\section{Capture kinetics in the Debye tail of a filling pulse}

\subsection{Premises and conventions}

A Schottky or p$^+$n contact lies at $x=0$, and uniformly doped, nondegenerate n-type silicon fills $x>0$. The elementary charge $q$ is positive, $\varepsilon$ is the permittivity, and $T$ is the temperature. The derivation uses these premises.

\begin{enumerate}
\item The ionised donors have density $N_D$. Deep acceptors have uniform density $N_T\ll N_D$, and results are kept to first order in $N_T/N_D$.
\item Each acceptor is neutral or singly negative and exchanges electrons with the conduction band alone. The negative fraction is $f$, the capture coefficient is $c_n$, and the emission rate is $e_n$. Neither coefficient depends on position, and $r=e_n/(c_nN_D)\ll1$.
\item A long reverse bias sets the depletion edge at $W_R$. A filling pulse of duration $t_p$ moves it to $W_p<W_R$. The edge follows both bias steps at once.
\item For the potential, the charge density is $qN_D$ inside the depletion edge and zero beyond it. Electrons in the tail obey Boltzmann statistics with a flat quasi-Fermi level.
\item The filled layer does not reach the contact, so $f$ is set to zero at $x=0$.
\end{enumerate}

\subsection{Electron density in the tail}

During the pulse, Poisson's equation for $x<W_p$ is $\phi''=-qN_D/\varepsilon$. With $\phi=\phi'=0$ at $W_p$, two integrations give
\begin{equation}
\phi(x)=-\frac{qN_D}{2\varepsilon}(W_p-x)^2 .
\end{equation}
The Boltzmann factor $n=N_D\exp(q\phi/k_BT)$ then becomes
\begin{equation}
n(x)=N_D\,e^{-s^2/2},\qquad s=\frac{W_p-x}{L_D},\qquad
L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N_D}} .
\label{eq:tail}
\end{equation}
For $x>W_p$ the density is $N_D$.

\subsection{Occupation after the pulse}

Capture into neutral acceptors and emission from negative ones give
\begin{equation}
\frac{df}{dt}=c_nn(1-f)-e_nf .
\end{equation}
Multiplying by $\exp[(c_nn+e_n)t]$ makes the left side a total derivative. For a trap that is empty at the start, integration gives
\begin{equation}
f=\int_0^{t_p}c_nn\,e^{-(c_nn+e_n)u}\,du
=\frac{c_nn}{c_nn+e_n}\left[1-e^{-(c_nn+e_n)t_p}\right].
\label{eq:f}
\end{equation}
Within the integral, $e^{-e_nt_p}\le e^{-e_nu}\le1$. Therefore
\begin{equation}
e^{-e_nt_p}\left(1-e^{-c_nnt_p}\right)\le f\le1-e^{-c_nnt_p}.
\end{equation}
For $e_nt_p\ll1$ the two bounds merge. With $\theta=c_nN_Dt_p$, the tail occupation is
\begin{equation}
f=1-\exp\left(-\theta e^{-s^2/2}\right).
\label{eq:gumbel}
\end{equation}

\subsection{The filling front}

Define the front by $c_nn\,t_p=1$, where $f=1-1/e$. Equation \eqref{eq:tail} then gives its distance from $W_p$:
\begin{equation}
\delta_1=L_D\sqrt{2\ln(c_nN_Dt_p)},\qquad \theta>1 .
\label{eq:front}
\end{equation}

The signal needs an integral over the smooth profile. To replace this profile by a step, first compute its moment. With $y=\theta e^{-s^2/2}$, one has $s\,ds=-dy/y$, so
\begin{equation}
\int_0^\infty s f\,ds=\int_0^\theta\frac{1-e^{-y}}{y}\,dy
=\ln\theta+\gamma+E_1(\theta),
\label{eq:moment}
\end{equation}
where $\gamma$ is Euler's constant and $E_1(\theta)=\int_\theta^\infty e^{-y}dy/y<e^{-\theta}/\theta$. For $\theta\gg1$ the last term is dropped. A full layer of depth $\delta$ has moment $\delta^2/(2L_D^2)$. Equal moments require
\begin{equation}
\delta=L_D\sqrt{2(\ln\theta+\gamma)} .
\label{eq:delta}
\end{equation}

The same step must also reproduce the filled width $\int f\,ds$. Put $v=s^2/2-\ln\theta$. Then $-df/dv=e^{-v}\exp(-e^{-v})$, which is the Gumbel density, with mean $\gamma$ and variance $\pi^2/6$. Integration by parts turns $\int f\,ds$ into the mean of $s=\sqrt{2(\ln\theta+v)}$. Expanding to second order in $v-\gamma$ gives
\begin{equation}
\int_0^\infty f\,ds=a-\frac{\pi^2}{12a^3},\qquad a=\frac{\delta}{L_D}.
\label{eq:width}
\end{equation}
The relative correction is $\pi^2/(12a^4)$, so the step represents both integrals when $a^4\gg1$.

\subsection{Saturation by emission}

For $t_p\to\infty$, equation \eqref{eq:f} tends to
\begin{equation}
f_\infty=\frac{1}{1+r\,e^{s^2/2}} .
\end{equation}
Half filling occurs where $c_nn=e_n$, at the distance
\begin{equation}
\lambda=L_D\sqrt{2\ln\frac{c_nN_D}{e_n}} .
\label{eq:lambda}
\end{equation}
The total rate $c_nn+e_n$ is at least $e_n$ everywhere. Hence
\begin{equation}
f_\infty\left(1-e^{-e_nt_p}\right)\le f\le f_\infty ,
\end{equation}
and the whole profile has settled when $e_nt_p\gg1$.

Its moment is $\int_0^\infty sf_\infty\,ds=\ln(1+1/r)=\lambda^2/(2L_D^2)+\ln(1+r)$. For $r\ll1$ this is the moment of a step at $\lambda$. In the variable $s^2/2$ the profile is logistic, with variance $\pi^2/3$. The expansion used for \eqref{eq:width} therefore gives the filled width $\Lambda-\pi^2/(6\Lambda^3)$, where $\Lambda=\lambda/L_D$.

Setting $\delta_1=\lambda$ gives $t_p=1/e_n$. Setting $\delta=\lambda$ gives $t_p=e^{-\gamma}/e_n$. These times mark the intersection of the short-pulse law with the saturated depth, so the advance of the front ends near $1/e_n$.

\subsection{Capacitance signal}

The capacitance is read at reverse bias immediately after the pulse, at a frequency the traps do not follow, so that $C=\varepsilon A/W$ for area $A$. Integrating Poisson's equation twice, with zero field at $W$, gives the potential drop
\begin{equation}
\psi_R=\frac{1}{\varepsilon}\int_0^W x\rho(x)\,dx .
\end{equation}
A change $\Delta f$ in occupation changes $\rho$ by $-qN_T\Delta f$. At fixed $\psi_R$ and to first order in $N_T$,
\begin{equation}
N_DW_R\,\Delta W=N_T\int_0^{W_R}x\,\Delta f\,dx,\qquad
\frac{\Delta C}{C_R}=-\frac{\Delta W}{W_R}.
\label{eq:balance}
\end{equation}
Captured electrons reduce the positive space charge, widen the depletion layer and lower the capacitance.

Before the pulse, the steady profile is centred at $X=W_R-\lambda$. In the step description, traps with $x<X$ start empty and those with $x>X$ are already full. Let $X>W_p$. Splitting the integral at $W_p$ gives
\begin{equation}
-\frac{\Delta C}{C_R}=\frac{N_T}{N_DW_R^2}
\left[\frac{X^2-W_p^2}{2}\left(1-e^{-c_nN_Dt_p}\right)+B(t_p)\right],
\label{eq:signal}
\end{equation}
\begin{equation}
B(t_p)=\int_0^{W_p}x f(x,t_p)\,dx .
\end{equation}
The first term comes from the region that is neutral during the pulse. There $n=N_D$, and $r\ll1$ reduces \eqref{eq:f} to a single exponential. The second term comes from the Debye tail. Inserting the step yields
\begin{equation}
B=
\begin{cases}
W_p\delta-\delta^2/2, & \theta\gg1,\ e_nt_p\ll1,\\
W_p\lambda-\lambda^2/2, & e_nt_p\gg1.
\end{cases}
\label{eq:B}
\end{equation}
From \eqref{eq:delta}, $\delta\,d\delta=L_D^2\,d\ln t_p$. The slope in the first regime is therefore
\begin{equation}
\frac{dB}{d\ln t_p}=L_D^2\left(\frac{W_p}{\delta}-1\right).
\label{eq:slope}
\end{equation}
The slope varies with time only through $\delta$, which contains the square root of a logarithm. The slow part is thus quasi-logarithmic. A single exponential fitted to the whole signal would mix this tail with the capture rate $c_nN_D$ of the fast part.

\subsection{Illustration: a gold acceptor in n-type silicon}

Take $T=$ 250 K, $N_D=$ 10¹⁵ cm$^{-3}$ and $t_p=$ 1 ms. The compiled static dielectric constant of silicon, 11.7 (Ioffe Institute, 300 K), is assumed to hold at this temperature. The gold acceptor is represented by a model level with assumed depth $E_C-E_T=$ 0.55 eV, assumed $c_n=$ 10⁻⁹ cm$^3$/s and assumed density $N_T=$ 10¹³ cm$^{-3}$. The conduction-band effective density of states is assumed to be $N_C=$ 2 × 10¹⁹ cm$^{-3}$. The assumed potential drops are 0.7 V during the pulse and 8 V at reverse bias.

In equilibrium, $c_nn(1-f)=e_nf$. With the level's degeneracy factor assumed to be one, $f/(1-f)=\exp[(E_F-E_T)/k_BT]$. Together with $n=N_C\exp[-(E_C-E_F)/k_BT]$ this gives
\begin{equation}
e_n=c_nN_C\exp\left(-\frac{E_C-E_T}{k_BT}\right).
\end{equation}
The result is $e_n=$ 0.164 s$^{-1}$, so $1/e_n=$ 6.12 s. The fast time constant is $1/(c_nN_D)=$ 1.00 × 10⁻⁶ s. The pulse lies between these times, with $\theta=$ 1000 and $e_nt_p=$ 1.64 × 10⁻⁴.

Equation \eqref{eq:tail} gives $L_D=$ 118 nm. The depletion widths follow from $W=\sqrt{2\varepsilon\psi/(qN_D)}$:
\begin{itemize}
\item $W_p=$ 951 nm and $W_R=$ 3220 nm;
\item front depth $\delta_1=$ 439 nm and equivalent step depth $\delta=$ 457 nm;
\item saturated depth $\lambda=$ 660 nm.
\end{itemize}

In \eqref{eq:signal}, the fast part contributes 0.00272 and the slow part 3.19 × 10⁻⁴ to $-\Delta C/C_R$. Their sum is
\begin{equation}
-\frac{\Delta C}{C_R}=\text{0.00304} .
\end{equation}
The Debye tail supplies 10.5\% of this model signal. At saturation its contribution would rise from 3.19 × 10⁻⁴ to 3.96 × 10⁻⁴, while the fast part is already complete.

The pulse duration $t_p$ is varied in the plot of the tail integral $B/L_D^2$, with $T=$ 250 K, $N_D=$ 10¹⁵ cm$^{-3}$, a potential drop of 0.7 V during the pulse and the level parameters held fixed. The full integral lies below the short-pulse step law at the shortest durations, then follows its quasi-logarithmic rise over several decades. Near $1/e_n=$ 6.12 s it bends towards the saturated value, while the short-pulse law continues to rise.

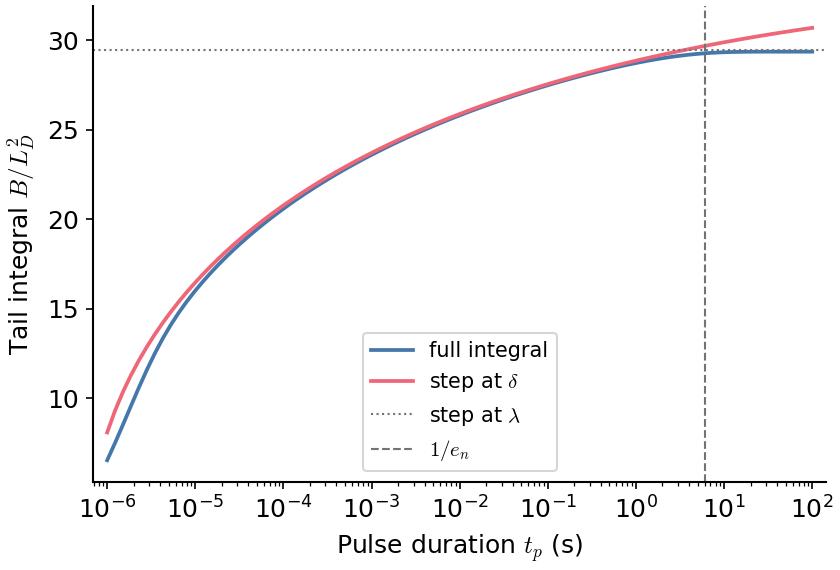

